# Additivity principle and current cumulants

## Statement

A chain of $L$ bonds carries a conserved quantity, particles or energy, with density $\rho(x,t)$ and current $j(x,t)$. The position $x$ is measured in lattice spacings, so $\rho$ is the amount per site, and $j$ counts as positive from left to right. Reservoirs fix $\rho(0,t)=\rho_a$ and $\rho(L,t)=\rho_b$, with $\rho_a>\rho_b$. The amount transferred in a time $t$, averaged over the bonds, is

$$Q_t=\frac1L\int_0^t dt'\int_0^L j(x,t')\,dx .$$

For a fixed initial profile, the rate function $\Phi$ and the scaled cumulant generating function $\mu$ are defined by

$$P(Q_t=qt)\asymp e^{-t\Phi(q)},\qquad \langle e^{\lambda Q_t}\rangle\asymp e^{t\mu(\lambda)} .$$

The sign $\asymp$ means that the logarithms agree at leading order, first for large $L$ at fixed $t/L^2$ and then for large $t/L^2$. The cumulant rates are $C_n=\mu^{(n)}(0)$. The limits are assumed to commute with these derivatives, so that the $n$th cumulant of $Q_t$ is $C_nt$ at leading order.

### Premises

**P1. Conservation.** The fields obey $\partial_t\rho+\partial_xj=0$.

**P2. Fluctuating hydrodynamics.** The current is $j=-D(\rho)\,\partial_x\rho+\sqrt{\sigma(\rho)}\,\xi$, where $\xi$ is Gaussian white noise of unit strength in space and time. The diffusivity $D$ and the noise strength $\sigma$ are smooth and positive. A history that satisfies P1 has the weight $e^{-S}$, with the action

$$S=\int_0^t dt'\int_0^L\frac{\left[j+D(\rho)\,\partial_x\rho\right]^2}{2\sigma(\rho)}\,dx . \tag{1}$$

**P3. Additivity.** At long times, the least action compatible with $Q_t=qt$ is reached by a density and a current that are independent of time, apart from transients whose cost does not grow with $t$.

**P4. Confinement.** For the currents covered by (3) and (4) below, no stationary profile that leaves the interval $[\rho_b,\rho_a]$ has less action than the best one that stays in it.

### Results

The rate function is $\Phi(q)=G(Lq)/L$, where

$$G(J)=\min_{\rho(y)}\int_0^1\frac{\left[J+D(\rho)\rho'\right]^2}{2\sigma(\rho)}\,dy . \tag{2}$$

Here $y=x/L$, $\rho'=d\rho/dy$, and the profiles run from $\rho(0)=\rho_a$ to $\rho(1)=\rho_b$.

With $R=\sqrt{1+2\sigma(\rho)K}$, the generating function has the parametric form

$$J=\int_{\rho_b}^{\rho_a}\frac{D}{R}\,d\rho,\qquad \lambda=\int_{\rho_b}^{\rho_a}\frac{D}{\sigma}\left(\frac1R-1\right)d\rho,\qquad \mu=-\frac{KJ^2}{L}. \tag{3}$$

The parameter runs over $K>K_*=-1/(2\sigma_{\max})$, where $\sigma_{\max}$ is the largest value of $\sigma$ on $[\rho_b,\rho_a]$. The limits of $J$ and $\lambda$ for $K\to K_*$, which may be infinite, are written $J_*$ and $\lambda_*$.

Opposite currents are related by the Gallavotti–Cohen symmetry

$$\Phi(-q)-\Phi(q)=\mathcal A\,q,\qquad \mu(\lambda)=\mu(-\mathcal A-\lambda),\qquad \mathcal A=2\int_{\rho_b}^{\rho_a}\frac{D}{\sigma}\,d\rho . \tag{4}$$

Together, (3) and (4) cover $|J|<J_*$ and $-\mathcal A-\lambda_*<\lambda<\lambda_*$.

In terms of the integrals $I_n=\int_{\rho_b}^{\rho_a}D\,\sigma^{n-1}d\rho$, the first three cumulant rates are

$$C_1=\frac{I_1}{L},\qquad C_2=\frac{I_2}{I_1L},\qquad C_3=\frac{3\,(I_3I_1-I_2^2)}{I_1^3L}. \tag{5}$$

For the symmetric simple exclusion process (SSEP), $D$ is constant and $\sigma=2D\rho(1-\rho)$. In the range of $\lambda$ just given,

$$\mu=\frac DL\operatorname{arcsinh}^2\sqrt\omega,\qquad \omega=\rho_a(e^\lambda-1)+\rho_b(e^{-\lambda}-1)+\rho_a\rho_b(e^\lambda-1)(e^{-\lambda}-1). \tag{6}$$

For the Kipnis–Marchioro–Presutti (KMP) model of heat conduction, $D$ is constant, $\sigma=2D\rho^2$ and $\rho=k_BT$. In the corresponding range,

$$\mu=\frac DL\arcsin^2\sqrt w,\qquad w=\lambda(\rho_a-\rho_b)+\lambda^2\rho_a\rho_b . \tag{7}$$

For a negative argument $z$, these functions are read as $\operatorname{arcsinh}^2\sqrt z=-\arcsin^2\sqrt{-z}$ and $\arcsin^2\sqrt z=-\operatorname{arcsinh}^2\sqrt{-z}$.

## Proof of the general results

### 1. Reduction to a stationary profile

Substitute $x=Ly$, $t'=L^2\tau$ and $j=J/L$ in (1). The measure supplies a factor $L^3$ and the integrand a factor $L^{-2}$, so $S$ equals $L$ times a functional that does not contain $L$. By Laplace's method, the probability of a given $Q_t$ at large $L$ is then governed by the least action compatible with it.

By P3 the minimising history is stationary. By P1 its current is then uniform, and the constraint on $Q_t$ fixes it at $j=q$. The action becomes $t/L$ times the integral in (2), with $J=Lq$. This proves (2).

Cut the chain into pieces of lengths $L_1$ and $L_2$. The action of a stationary profile is the sum of the actions of the pieces. Minimising first at a fixed density $\rho_c$ at the cut, and then over $\rho_c$, gives the composition rule from which the principle takes its name:

$$\Phi_{L_1+L_2}(q;\rho_a,\rho_b)=\min_{\rho_c}\left[\Phi_{L_1}(q;\rho_a,\rho_c)+\Phi_{L_2}(q;\rho_c,\rho_b)\right].$$

P3 also makes $G$ convex. A history that holds the current $J_1$ for a fraction $f$ of the time and $J_2$ for the rest has the mean current $fJ_1+(1-f)J_2$. Its action is $t/L$ times $fG(J_1)+(1-f)G(J_2)$, plus a switching cost that does not grow with $t$. By P3 this cannot lie below the action of the stationary history with the same mean current, which is the inequality that defines convexity.

Laplace's method applied to $\int e^{t[\lambda q-\Phi(q)]}dq$ gives the Legendre transform

$$L\mu(\lambda)=\max_J\left[\lambda J-G(J)\right]. \tag{8}$$

Since $G$ is convex, a stationary point of the bracket is its maximum. There $\lambda=dG/dJ$ and $L\,d\mu/d\lambda=J$.

### 2. The symmetry

Write $v=D\rho'$ and expand the square in (2). The cross term is fixed by the boundary densities:

$$J\int_0^1\frac{D\rho'}{\sigma}\,dy=-J\int_{\rho_b}^{\rho_a}\frac D\sigma\,d\rho=-\frac{\mathcal AJ}{2}.$$

Therefore

$$G(J)=\min_{\rho(y)}\int_0^1\frac{J^2+v^2}{2\sigma}\,dy-\frac{\mathcal AJ}{2}. \tag{9}$$

The first term is even in $J$, so $G(-J)-G(J)=\mathcal AJ$. This is the first relation in (4). It also gives $\lambda J-G(J)=(-\mathcal A-\lambda)(-J)-G(-J)$. Maximising both sides over $J$ and using (8) gives the second.

### 3. The minimising profile

Fix $J>0$ and any $K>K_*$. Wherever $1+2\sigma K\ge0$, completing the square gives

$$\frac{J^2+v^2}{2\sigma}=\frac{(|v|-JR)^2}{2\sigma}+\frac{JR\,|v|}{\sigma}-KJ^2 . \tag{10}$$

Consider a trial profile with $1+2\sigma K\ge0$ along its whole length. Since $K>K_*$, this includes every profile that stays in $[\rho_b,\rho_a]$. The integrand of (9) is then at least $JR|v|/\sigma-KJ^2$, where the first term is non-negative.

A continuous profile passes through each density of that interval at least once, and $|v|\,dy=D\,|d\rho|$. Integrating the bound and adding the cross term gives, for such a profile,

$$\int_0^1\frac{\left[J+D\rho'\right]^2}{2\sigma}\,dy\ge J\int_{\rho_b}^{\rho_a}\frac D\sigma\,(R-1)\,d\rho-KJ^2 . \tag{11}$$

The bound is reached by a decreasing profile that makes the square in (10) vanish:

$$D\rho'=-JR .$$

Along this profile $dy=-D\,d\rho/(JR)$. It goes from $\rho_a$ to $\rho_b$ over a unit interval of $y$ if $J=\int_{\rho_b}^{\rho_a}(D/R)\,d\rho$, which is the first equation of (3). When $K$ satisfies this equation, the profile minimises the action among those that stay in $[\rho_b,\rho_a]$. If $1+2\sigma K\ge0$ at all accessible densities, as is the case for $K\ge0$, then (11) holds for every profile and the minimiser is global. Otherwise it is global by the premise P4. In both cases $G(J)$ equals the right side of (11).

### 4. The Legendre transform

Since $\partial R/\partial K=\sigma/R$, the derivative of the right side of (11) with respect to $K$ is $J\int(D/R)\,d\rho-J^2$. It vanishes by the first equation of (3). The dependence of $K$ on $J$ therefore drops out of $dG/dJ$, and

$$\lambda=\frac{dG}{dJ}=\int_{\rho_b}^{\rho_a}\frac D\sigma\,(R-1)\,d\rho-2KJ . \tag{12}$$

From $K=(R^2-1)/(2\sigma)$ it follows that $2KJ=\int(D/\sigma)(R-1/R)\,d\rho$. Inserting this in (12) gives the second equation of (3).

By (12), the integral in (11) equals $\lambda+2KJ$. Hence $G=\lambda J+KJ^2$, and (8) gives $L\mu=-KJ^2$, the third equation of (3).

Both $J$ and $\lambda$ decrease strictly with $K$, because

$$\frac{dJ}{dK}=-\int_{\rho_b}^{\rho_a}\frac{D\sigma}{R^3}\,d\rho,\qquad \frac{d\lambda}{dK}=-\int_{\rho_b}^{\rho_a}\frac{D}{R^3}\,d\rho .$$

For $K\to\infty$, $J\to0$ and $\lambda\to-\mathcal A/2$. Thus (3) covers $0<J<J_*$ and $-\mathcal A/2<\lambda<\lambda_*$ once each. The symmetry (4) supplies the mirror intervals, and continuity supplies the midpoints.

### 5. The cumulants

The point $\lambda=0$ corresponds to $K=0$. Near it, $1/R=1-K\sigma+\tfrac32K^2\sigma^2+O(K^3)$ uniformly on $[\rho_b,\rho_a]$. Termwise integration in (3) gives

$$J=I_1-KI_2+\tfrac32K^2I_3+O(K^3),\qquad \lambda=-KI_1+\tfrac32K^2I_2+O(K^3).$$

Since $I_1>0$, the second series can be inverted:

$$K=-\frac{\lambda}{I_1}+\frac{3I_2}{2I_1^3}\,\lambda^2+O(\lambda^3).$$

Substituting this in the first series gives

$$J=I_1+\frac{I_2}{I_1}\,\lambda+\frac{3\,(I_3I_1-I_2^2)}{2I_1^3}\,\lambda^2+O(\lambda^3).$$

By step 1, $J=L\,d\mu/d\lambda=L\left(C_1+C_2\lambda+\tfrac12C_3\lambda^2+\dots\right)$. Comparing coefficients proves (5).

At $K=0$ the minimiser is the mean profile, which obeys $D\rho'=-I_1$ and has zero action. Along it $|dy|=D\,|d\rho|/I_1$, so $I_n/I_1$ is the spatial average of $\sigma^{n-1}$. With an overbar for this average, (5) becomes

$$LC_2=\overline{\sigma},\qquad LC_3=\frac{3}{I_1}\left(\overline{\sigma^2}-\overline{\sigma}^{\,2}\right).$$

The second cumulant measures the mean noise strength along the chain, and the third its spatial variance. Consequently $C_3>0$ unless $\sigma$ is constant on $[\rho_b,\rho_a]$.

## Proof of the closed forms

### 6. Transport coefficients of the two models

The sites are numbered from $0$ to $L$. The two end sites represent the reservoirs: their contents are drawn afresh from the equilibrium distributions at $\rho_a$ and $\rho_b$. Local equilibrium is assumed, meaning that neighbouring sites are averaged as independent variables with the equilibrium distribution at the local density.

In both models the mean rate of transfer across a bond, given the configuration, turns out to be a constant times the difference of the two site contents. That constant is $D$. The remainder of the transfer has zero conditional mean and is uncorrelated between bonds and between times. It is the noise of P2, and $\sigma$ is the average of the jump rate times the squared jump.

**SSEP.** Each site has an occupation $n_i=0$ or $1$, and a particle hops to each empty neighbour at the rate $D$. The mean rate of transfer is

$$D\left[n_i(1-n_{i+1})-n_{i+1}(1-n_i)\right]=D\,(n_i-n_{i+1}).$$

Each hop has a squared size of one, so $\sigma$ is the average of the sum of the two rates, $\sigma=2D\rho(1-\rho)$.

**KMP.** Each site holds an energy $E_i\ge0$. At the rate $\gamma$, a bond pools the energies of its two sites and returns a fraction $p$, uniform on $[0,1]$, to the left one. The energy moved to the right is $\varepsilon=(1-p)E_i-pE_{i+1}$. Its mean over $p$ is $(E_i-E_{i+1})/2$, so $D=\gamma/2$.

In equilibrium the energies are exponentially distributed, with $\langle E\rangle=\rho=k_BT$ and $\langle E^2\rangle=2\rho^2$. Using $\langle p^2\rangle=\langle(1-p)^2\rangle=1/3$ and $\langle p(1-p)\rangle=1/6$,

$$\sigma=\gamma\langle\varepsilon^2\rangle=\gamma\left(\tfrac23+\tfrac23-\tfrac13\right)\rho^2=2D\rho^2 .$$

**Status of P3.** The function $b^2/s$ is jointly convex in $b$ and $s>0$, and it decreases with $s$. For constant $D$ and concave $\sigma$, the integrand of (1) is therefore convex in $(j,\partial_x\rho,\rho)$. By Jensen's inequality, replacing the fields by their time averages does not raise $S$. If the density is bounded, P1 makes the averaged current uniform as $t\to\infty$. For the SSEP, P3 thus follows from P1 and P2. For the KMP model, whose $\sigma$ is convex, P3 is kept as a premise.

### 7. Exclusion process

Take $DK=-\tanh^2\alpha$ with $\alpha>0$, and substitute

$$\rho=\frac{\sinh u\,\cosh(\alpha-u)}{\sinh\alpha},\qquad 1-\rho=\frac{\cosh u\,\sinh(\alpha-u)}{\sinh\alpha},\qquad 0<u<\alpha .$$

Then $R=\cosh(2u-\alpha)/\cosh\alpha$ and $d\rho=\cosh(2u-\alpha)\,du/\sinh\alpha$. The integrands of (3) become

$$\frac{d\rho}{R}=\coth\alpha\,du,\qquad \frac D\sigma\left(\frac1R-1\right)d\rho=\left[\tanh u+\tanh(\alpha-u)\right]du .$$

Let $u_a$ and $u_b$ be the values at the reservoirs and put $\theta=u_a-u_b$. Integration gives

$$J=D\theta\coth\alpha,\qquad L\mu=D\theta^2,\qquad e^\lambda=\frac{\cosh u_a\,\cosh(\alpha-u_b)}{\cosh u_b\,\cosh(\alpha-u_a)} .$$

The addition theorems give $\sinh(\alpha-u_a)\cosh u_b+\sinh u_a\cosh(\alpha-u_b)=\sinh\alpha\cosh\theta$. With this identity,

$$1+\rho_a(e^\lambda-1)=\cosh\theta\,\frac{\cosh u_a}{\cosh u_b},\qquad 1+\rho_b(e^{-\lambda}-1)=\cosh\theta\,\frac{\cosh u_b}{\cosh u_a},$$

where the second relation follows from the first by exchanging $a$ and $b$. Their product is $1+\omega=\cosh^2\theta$. Hence $\sinh^2\theta=\omega$, which is (6) for $-1<DK<0$.

Both sides of $\cosh^2\sqrt{L\mu/D}=1+\omega$ are analytic in $K$ for $K>K_*$, so the relation holds on that whole interval. For $K>0$ it reads $\cos^2\sqrt{-L\mu/D}=1+\omega$. Since $1+\omega$ is a product of two positive factors, the square root stays below $\pi/2$, which selects the branch stated after (7). Finally, $e^{\mathcal A}=\rho_a(1-\rho_b)/[\rho_b(1-\rho_a)]$, and $\omega$ is unchanged under $\lambda\to-\mathcal A-\lambda$. By (4), formula (6) extends to the mirror interval.

In the limit $\rho_a\to1$, $\rho_b\to0$, the integrals are $I_1=D$, $I_2=D^2/3$ and $I_3=2D^3/15$. Equation (5) then gives the Fano factor $C_2/C_1=1/3$ and the ratio $C_3/C_1=1/15$. The same values follow from (6), with $\omega=e^\lambda-1$ and $\operatorname{arcsinh}^2\sqrt\omega=\omega-\tfrac13\omega^2+\tfrac8{45}\omega^3+\dots$

### 8. KMP model

Take $4DK=-\kappa^2$ with $0<\kappa<1/\rho_a$, and substitute $\rho=\sin(2\varphi)/\kappa$ with $0<\varphi<\pi/4$. Then $R=\cos2\varphi$, and

$$\frac{d\rho}{R}=\frac2\kappa\,d\varphi,\qquad \frac D\sigma\left(\frac1R-1\right)d\rho=\frac{\kappa\,d\varphi}{2\cos^2\varphi}.$$

With $\theta=\varphi_a-\varphi_b$, integration gives

$$J=\frac{2D\theta}{\kappa},\qquad L\mu=D\theta^2,\qquad \lambda=\frac\kappa2\left(\tan\varphi_a-\tan\varphi_b\right)=\frac{\kappa\sin\theta}{2\cos\varphi_a\cos\varphi_b}.$$

Thus $\lambda\rho_a=\sin\theta\sin\varphi_a/\cos\varphi_b$ and $\lambda\rho_b=\sin\theta\sin\varphi_b/\cos\varphi_a$. Expanding $\cos\varphi_b=\cos(\varphi_a-\theta)$ and $\cos\varphi_a=\cos(\varphi_b+\theta)$ gives

$$1-\lambda\rho_a=\cos\theta\,\frac{\cos\varphi_a}{\cos\varphi_b},\qquad 1+\lambda\rho_b=\cos\theta\,\frac{\cos\varphi_b}{\cos\varphi_a}.$$

The product is $1-w=\cos^2\theta$, which is (7) for $K_*<K<0$. Analyticity in $K$ extends it to $K\ge0$. Here $\mathcal A=1/\rho_b-1/\rho_a$, and $w$ is unchanged under $\lambda\to-\mathcal A-\lambda$, so (7) holds on the mirror interval too. The limit $\kappa\to1/\rho_a$ gives the end of the range of currents, $J_*=D\rho_a\arccos(\rho_b/\rho_a)$.

The integrals in (5) are

$$I_1=D(\rho_a-\rho_b),\qquad I_2=\tfrac23D^2(\rho_a^3-\rho_b^3),\qquad I_3=\tfrac45D^3(\rho_a^5-\rho_b^5).$$

With $\rho=k_BT$, the cumulant rates of the heat current are

$$\begin{aligned}C_1&=\frac{Dk_B}{L}\,(T_a-T_b),\\ C_2&=\frac{2Dk_B^2}{3L}\left(T_a^2+T_aT_b+T_b^2\right),\\ C_3&=\frac{4Dk_B^3}{15L}\,(T_a-T_b)\left(4T_a^2+7T_aT_b+4T_b^2\right).\end{aligned} \tag{13}$$

Expanding (7) with $\arcsin^2\sqrt w=w+\tfrac13w^2+\tfrac8{45}w^3+\dots$ gives the same three expressions.

## Numerical illustration

A KMP chain connects reservoirs at $T_a$ = 300 K and $T_b$ = 100 K. The assumed model parameters are a length of $L$ = 100 bonds and an exchange rate of $\gamma$ = 1 ps$^{-1}$, so that $D$ = 0.50 ps$^{-1}$. The heat is counted over $t$ = 1000 ns, which is 50 times the diffusion time $L^2/D$. All values below are those of the model at leading order, under P1 to P4.

Equation (13) gives

- $C_1$ = 1.38 × 10⁻¹¹ W,
- $C_2$ = 8.26 × 10⁻³² J$^2$/s,
- $C_3$ = 4.28 × 10⁻⁵² J$^3$/s.

The transferred heat has the mean $C_1t$ = 86.2 eV and the standard deviation $\sqrt{C_2t}$ = 1.79 eV. Its skewness is $C_3t/(C_2t)^{3/2}$ = 0.0180.

Large deviations follow from (3) and (11), which apply to currents up to $J_*/L$, or 1.85 times $C_1$. For $q=C_1/2$, the first equation of (3) is solved by $DK\rho_b^2$ = 0.209, and for $q=3C_1/2$ by $DK\rho_b^2$ = −0.0256. With these values, the right side of (11) gives $G$, and hence $\Phi$, at the two currents. For the reversed current $q=-C_1$, the symmetry (4) and $\Phi(C_1)=0$ give $\Phi=\mathcal AC_1$, with $\mathcal A$ = 77.4 eV$^{-1}$. The table compares the exponent $t\Phi$ with that of a Gaussian of the same mean and variance.

| $q/C_1$ | $t\Phi(q)$ | $t(q-C_1)^2/(2C_2)$ |
|---|---|---|
| $-1$ | 6670 | 4620 |
| $1/2$ | 333 | 288 |
| $3/2$ | 251 | 288 |

The Gaussian assigns the same exponent to a surplus and to a deficit of half the mean current. In the KMP chain the surplus has a smaller exponent than the Gaussian value and the deficit a larger one, so the surplus is the more probable of the two fluctuations.

The exponent $t\Phi(q)$ of the KMP chain, obtained from (7) by inverting the Legendre transform (8), is compared in the figure with that of the Gaussian, for $T_a$ = 300 K, $T_b$ = 100 K and $t$ = 1000 ns. The two curves agree near the mean current $q=C_1$ and separate on both sides of it. The KMP exponent lies above the parabola for every deficit shown and below it for every surplus.

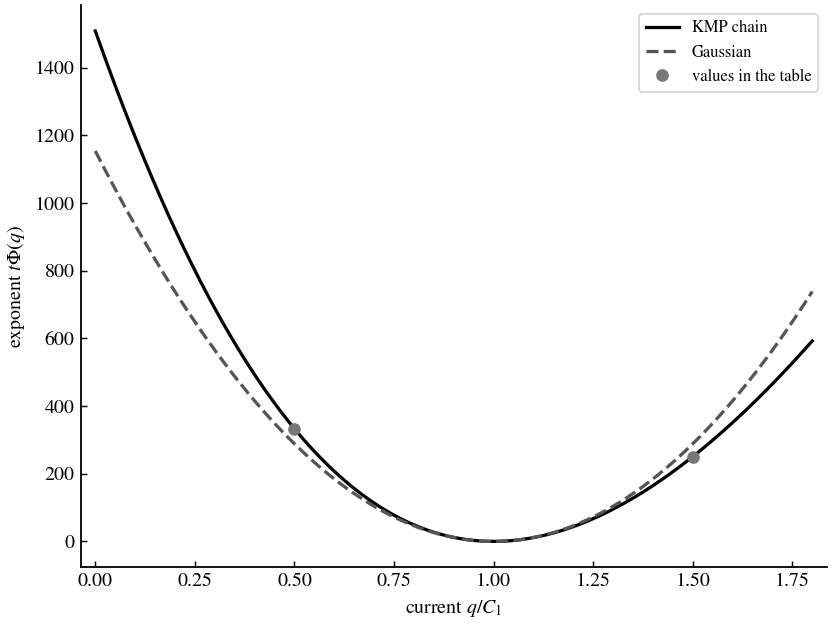

